# What moves a field-lowered migration barrier in SrTiO₃?

**Question.** An oxygen vacancy hops in SrTiO₃ under a strong field. I change one condition at a time: field strength, zero-field barrier, field direction, field sign, temperature. Which way does the forward barrier or the jump rate go, and by how much?

## Reference state

I treat the vacancy as a point charge $q=ze$ with an assumed charge number $z=$ 2 and an assumed zero-field barrier $W=$ 0.6 eV. Neighbouring oxygen sites $(\tfrac12,\tfrac12,0)$ and $(\tfrac12,0,\tfrac12)$ of the cubic cell are separated by $(0,-\tfrac12,\tfrac12)a_c$. Repeating this step leads to an oxygen site each time, so the sites lie on a straight line with period $a=a_c/\sqrt2$. With the compiled room-temperature value $a_c=$ 3.905 Å (Yubo Zhang 2017), $a=$ 2.76 Å.

The vacancy is confined to this line, and the force on it is $q$ times the field component along the line. The reference field $E=$ 1 V/nm points along the jump, and the temperature is 300 K. The energy is taken as sinusoidal:

$$U(x)=\frac W2\left[1-\cos\frac{2\pi x}{a}\right]-qEx .$$

Setting $U'(x)=0$ gives

$$\sin\frac{2\pi x}{a}=f,\qquad f=\frac{qaE}{\pi W}.$$

For $0\le f<1$ the minimum sits at $2\pi x/a=\arcsin f$ and the next maximum on the right at $\pi-\arcsin f$. Their cosines are $\pm\sqrt{1-f^2}$, and their separation is $(a/\pi)\arccos f$. Subtracting the energies, with $qEa/\pi=fW$, I get the forward barrier

$$G=W\left[\sqrt{1-f^2}-f\arccos f\right].$$

At $f=1$ the minimum and maximum merge and $G=0$. This happens at $E_c=\pi W/(qa)$, which is 3.41 V/nm in this model. For small fields,

$$G=W-\frac{qaE}{2}+\frac{(qaE)^2}{2\pi^2W}+\dots$$

The reference state has $f=$ 0.293 and $G=$ 0.350 eV. The first two terms of the expansion alone would give 0.324 eV.

For rates I assume $\Gamma=\nu\exp(-G/k_BT)$ for forward jumps, with an attempt frequency $\nu$ that depends on neither field nor temperature.

## Predictions before computing

Two derivatives do most of the work. At fixed $W$ and $a$,

$$\frac{\partial G}{\partial E}=-\frac{qa}{\pi}\arccos f .$$

At fixed $E$ and $a$, $f$ varies as $1/W$, and the arccosine terms cancel:

$$\frac{\partial G}{\partial W}=\sqrt{1-f^2}.$$

**1. Double the field.** The barrier must fall. The slope $\partial G/\partial E$ weakens as $f$ grows, because the minimum and maximum approach each other and the field does less work between them per unit of field. So the second equal step in field lowers the barrier by less than the first did. The slopes at the two ends of the step bracket the drop:

$$fW\arccos(2f)<G(E)-G(2E)<fW\arccos f .$$

With the reference $f$, the drop lies between 0.166 and 0.224 eV.

**2. Raise $W$ by 0.1 eV.** The forward barrier must rise, but by less than 0.1 eV, since $\sqrt{1-f^2}<1$. The field has moved the minimum and maximum off the trough and crest of the cosine, so they span the fraction $\sqrt{1-f^2}$ of the corrugation, and to first order this fraction of the added $W$ enters the barrier. As $W$ rises, $f$ falls and the slope grows. The slopes at the old and new $W$ therefore bracket the rise between 0.0956 and 0.0968 eV. The critical field $E_c$ rises in proportion to $W$.

**3. Turn the field from the jump direction to the cube axis [001].** The jump makes an angle of 45° with this axis, so the component along the path drops by the factor $1/\sqrt2$. The barrier rises. Its lowering $W-G$ is zero at zero field and concave in $E$, so more than the fraction $1/\sqrt2$ of the lowering survives.

**4. Reverse the field.** The same jump now runs against the force. The formula continues to $-1<f<0$, and $\arccos(-f)=\pi-\arccos f$ gives

$$G(-E)-G(E)=\pi fW=qaE .$$

The square roots cancel. The barrier rises by the full electrical work over one period, and it ends above $W$.

**5. Heat from 300 K to 400 K.** I hold $W$, $a$ and $E$ fixed, so $G$ does not move. The forward rate rises because $G>0$. The factor by which the field speeds up the jump,

$$A=\exp\frac{W-G}{k_BT},$$

nevertheless falls, because the same lowering is divided by a larger $k_BT$. Its logarithm scales as $1/T$, so $A$ at the higher temperature is the old $A$ to the power $3/4$.

## Calculation

Each row starts again from the reference state. The last column is the new forward rate divided by the reference forward rate.

| Change | $G$ (eV) | Shift of $G$ (eV) | Rate factor |
|---|---|---|---|
| None | 0.350 | 0 | 1 |
| Field doubled | 0.154 | −0.196 | 1940 |
| $W$ raised | 0.446 | 0.0963 | 0.0242 |
| Field along [001] | 0.418 | 0.0679 | 0.0725 |
| Field reversed | 0.902 | 0.552 | 5.28 × 10⁻¹⁰ |
| Heated | 0.350 | 0 | 29.5 |

The signs agree with the predictions. I check the sizes one by one.

- **Doubled field:** the first 1 V/nm removed 0.250 eV from the barrier, and the second removes 0.196 eV. The drop lies inside the predicted bracket.
- **Raised $W$:** the shift of 0.0963 eV lies inside its bracket. The critical field moves from 3.41 to 3.98 V/nm.
- **Turned field:** the fraction 0.729 of the original lowering survives, above $1/\sqrt2=$ 0.707.
- **Reversed field:** the shift equals $qaE=$ 0.552 eV.
- **Heating:** the field's speed-up $A$ falls from 1.60 × 10⁴ to 1420. Heating multiplies the forward rate by 29.5 in the field, against 331 at zero field, because the lower barrier has the weaker temperature dependence.

All three curves flatten as the field grows, so each further step in field lowers the forward barrier by less. They give $G$ against the signed field $E$ at fixed $z=$ 2 and $a=$ 2.76 Å, with $W=$ 0.6 eV except on the raised curve, where it is 0.7 eV. The curve for [001] crosses the reference curve at zero field, so turning the field raises the barrier when the field helps the jump and lowers it when the field opposes the jump.

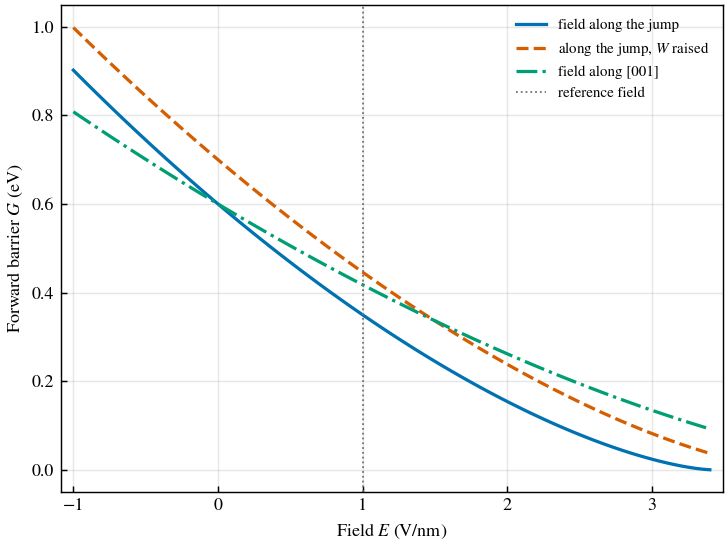

**Answer.** Doubling the field lowers the forward barrier with a diminishing return. Raising $W$, turning the field to [001] and reversing it all raise the barrier. Heating leaves the barrier alone, speeds up the forward jump and shrinks the field's relative advantage. These numbers belong to the sinusoidal model with the assumed charge, barrier and rate law.